# The cost of ignoring or obeying the weights when two orbitals are orthogonalised

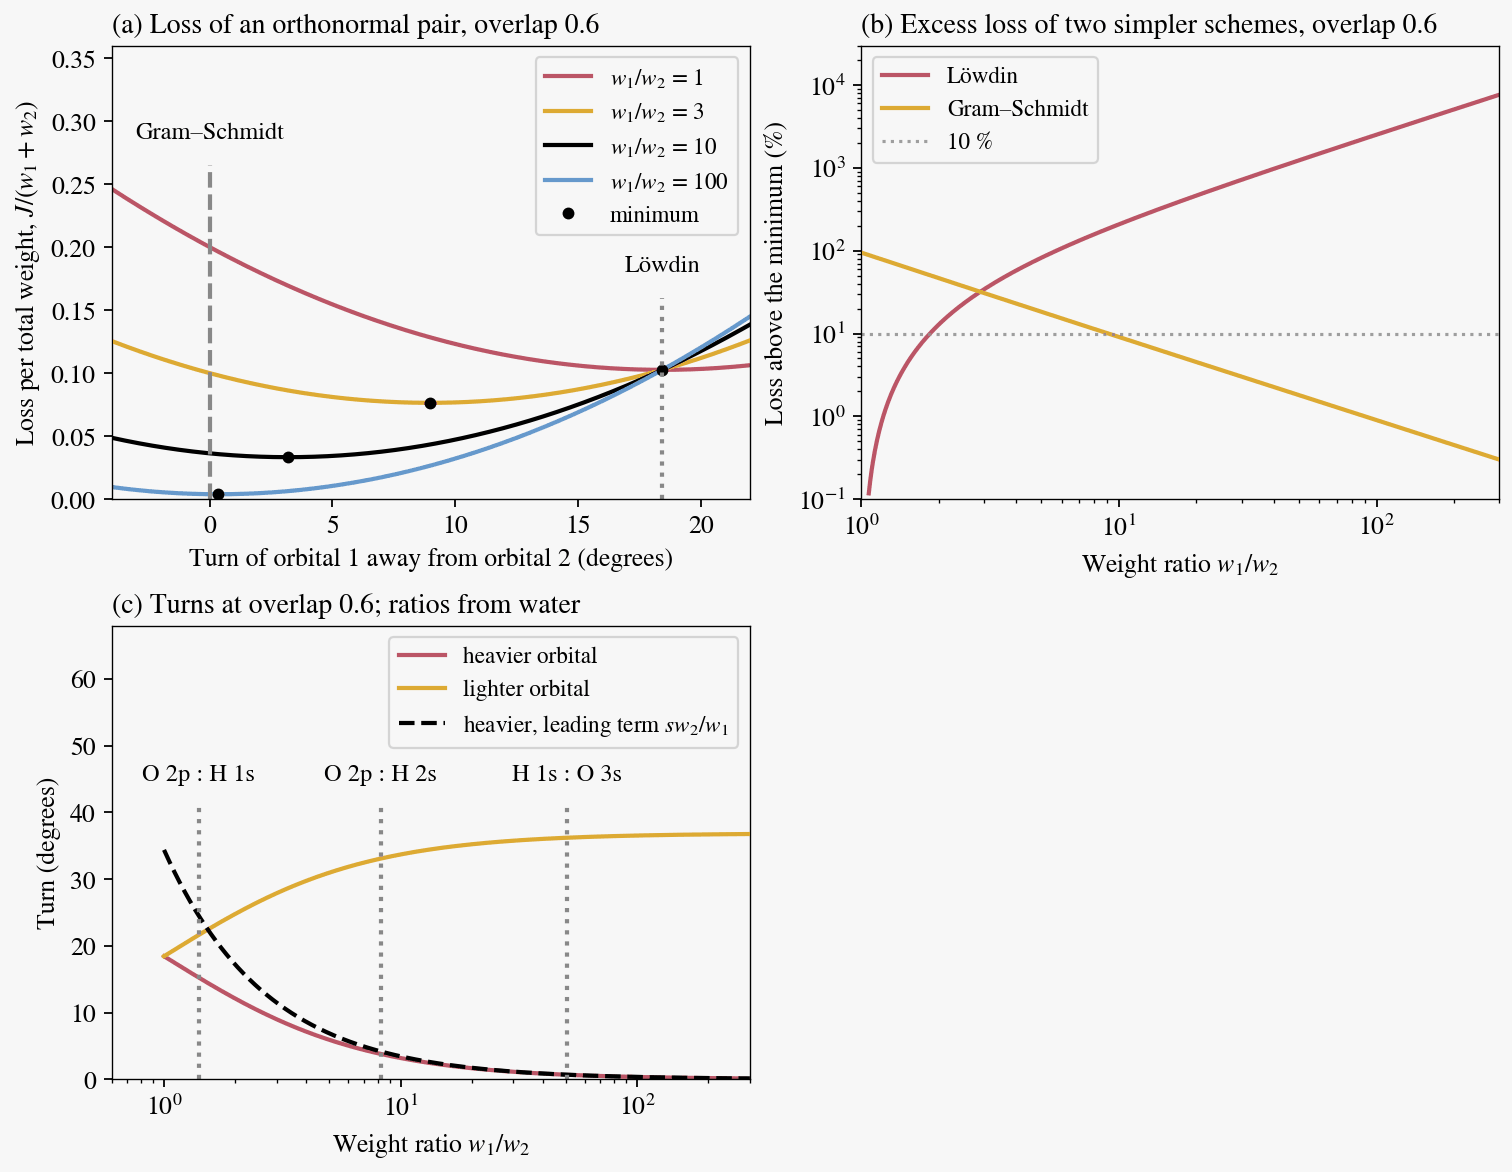

Two real, normalised orbitals have overlap $s=\sin\theta$. To make them orthogonal within their plane, turn orbital 1 by $\alpha$ and orbital 2 by $\theta-\alpha$, away from each other. Let the loss $J$ be the sum of the squared displacements, with weights $w_1\ge w_2$, and let $r=w_1/w_2$. How much is lost by choosing $\alpha$ without regard to the actual value of $r$?

**Derivation.** A unit vector turned by a small angle $\alpha$ moves by a squared distance $2-2\cos\alpha\approx\alpha^2$. For small $\theta$, therefore,

$$J\approx w_1\alpha^2+w_2(\theta-\alpha)^2=(w_1+w_2)(\alpha-\alpha_0)^2+\frac{w_1w_2}{w_1+w_2}\,\theta^2,$$

with $\alpha_0=w_2\theta/(w_1+w_2)$. The last term is the minimum. Dividing the first by it gives the relative excess,

$$E=\frac{(w_1+w_2)^2(\alpha-\alpha_0)^2}{w_1w_2\,\theta^2}.$$

Gram–Schmidt, with the heavier orbital taken first, has $\alpha=0$; Löwdin has $\alpha=\theta/2$. Hence

$$E_{\rm GS}=\frac1r,\qquad E_{\rm L}=\frac{(r-1)^2}{4r}.$$

The overlap has cancelled. At this order, the weight ratio alone decides which scheme is adequate. $\square$

**Test.** The curves in (b) use the exact loss at $s=0.6$, where $\theta=0.64$ rad is hardly small. The formulas predict equal excesses when $(r-1)^2=4$, so at $r=3$, with $E=1/3$. Compare this with the crossing of the red and yellow curves.

For an excess of 10 %, they predict $r=1.86$ for Löwdin and $r=10$ for Gram–Schmidt. The intersections with the dotted line agree with these values to within about a tenth. Between those two intersections, neither simple scheme comes within 10 % of the optimum.

**Scale.** Panel (c) marks three weight ratios from a Hartree–Fock calculation on water in the 6-31G basis. Carry them over to (b), keeping 0.6 as a model overlap rather than that of the actual pairs:

- At O 2p : H 1s, Löwdin's excess is only about 3 %. Equal turning is nearly optimal.
- At O 2p : H 2s, the order of the two schemes has reversed, and Gram–Schmidt is close to the edge of its 10 % range.
- At H 1s : O 3s, $r\approx50$. Gram–Schmidt loses about 2 % more than the minimum, whereas $E_{\rm L}\approx49^2/200\approx12$, an excess of some 1200 %.

Panel (a) shows where that large percentage comes from. All four curves meet on the Löwdin line, because equal turns give the same loss per total weight at every ratio. What changes is the minimum, which sinks towards zero as $r$ grows.